# Charging a silica particle: a two-site model

A silica sphere of diameter $d=$ 50 nm sits in nitrogen at 10 kPa and 300 K, beside a corona that supplies positive ions of charge $e$. How does its charge $ze$ grow from $z=0$?

## Premises

- Far from the sphere the ions have a fixed density $N$ and a Maxwell distribution with mean speed $c=\sqrt{8kT/(\pi m)}$. The model assumes $N=$ 10⁸ cm⁻³ and an ion mass $m=$ 50 amu.
- Ions approach without gas collisions. For an assumed collision cross-section $\sigma=$ 1 nm² and stationary ideal-gas molecules, the mean free path $kT/(p\sigma)$ is 414 nm, longer than the particle radius.
- Each ion that reaches the surface stays there. The charge is spread evenly, is treated as continuous, and stays fixed during one ion's approach.
- Image forces, external fields and forces between free ions are neglected.

## The two sites

Let an ion occupy one of two sites: far away, at energy 0, or next to the surface, at its Coulomb energy

$$U=\frac{ze^2}{4\pi\varepsilon_0(d/2)}=Bz\,kT,\qquad B=\frac{e^2}{2\pi\varepsilon_0 d\,kT}.$$

Assume Boltzmann equilibrium between the sites. The surface site then has density $Ne^{-Bz}$. A Maxwell gas of density $n$ strikes a wall at the rate $nc/4$ per unit area, and the sphere has area $\pi d^2$. Hence

$$\frac{dz}{dt}=g\,e^{-Bz},\qquad g=\frac{\pi d^2cN}{4}.$$

Put $w=e^{Bz}$. Then $dw/dt=Bw\,dz/dt=Bg$, a constant, and $w(0)=1$. So $w=1+Bgt$, which gives

$$\boxed{z(t)=\frac1B\ln\!\left(1+\frac{\pi d^2cNB\,t}{4}\right)}$$

## Comparison with the general statement

The general case replaces the two sites by all ion orbits. An ion with far speed $v$ and impact parameter $b$ conserves energy and angular momentum. It just grazes the sphere when

$$b^2=\frac{d^2}{4}\left(1-\frac{2U}{mv^2}\right).$$

Ions with smaller $b$ hit, provided $mv^2/2>U$. With $x=mv^2/(2kT)$, the Maxwell average of $v$ has the weight $c\,x\,e^{-x}dx$, so the hit rate is

$$N\frac{\pi d^2}{4}\,c\int_{Bz}^{\infty}x\left(1-\frac{Bz}{x}\right)e^{-x}dx=g\,e^{-Bz}.$$

This equals the two-site rate for every $z\ge0$. Both models therefore obey the same equation and have the same logarithmic solution.

## Numbers

For the model particle, $B=$ 2.23, $c=$ 356 m/s and $g=$ 70.0 s⁻¹. The last column integrates over the orbits numerically.

| $t$ (s) | $z$ | Two-site rate (s⁻¹) | Orbit rate (s⁻¹) |
|---:|---:|---:|---:|
| 0.1 | 1.26 | 4.22 | 4.22 |
| 1 | 2.27 | 0.446 | 0.446 |
| 10 | 3.30 | 0.0449 | 0.0449 |

Fractional values of $z$ follow from the continuous-charge premise.

How does the charge grow with time on spheres of different size? The law $z(t)$ is plotted on a logarithmic time axis for $d=$ 25, 50 and 100 nm, with $N=$ 10⁸ cm⁻³, $T=$ 300 K and $m=$ 50 amu held fixed. Each curve bends into a straight line, where every further decade of time adds the same charge, and this step is larger for a larger sphere.

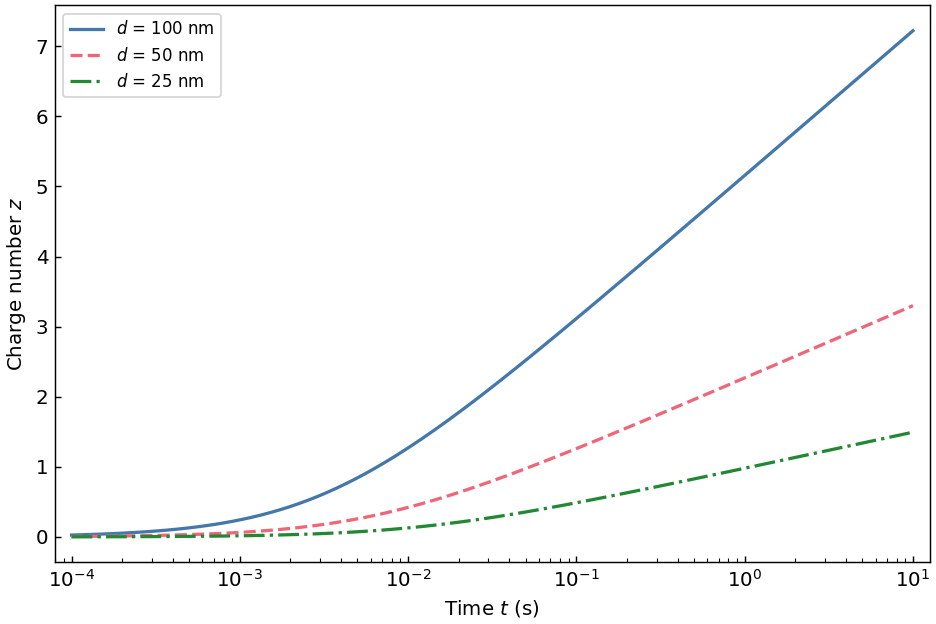

Inverting the law gives the time to reach a chosen charge:

$$t(z)=\frac{e^{Bz}-1}{Bg}.$$

The step from $z$ to $z+1$ takes $e^{Bz}(e^B-1)/(Bg)$. Each further unit of charge thus takes $e^B=$ 9.28 times as long as the one before. To plan a charger within these premises, use the product $Nt$: at fixed $d$, $T$ and $m$, it alone sets the final charge.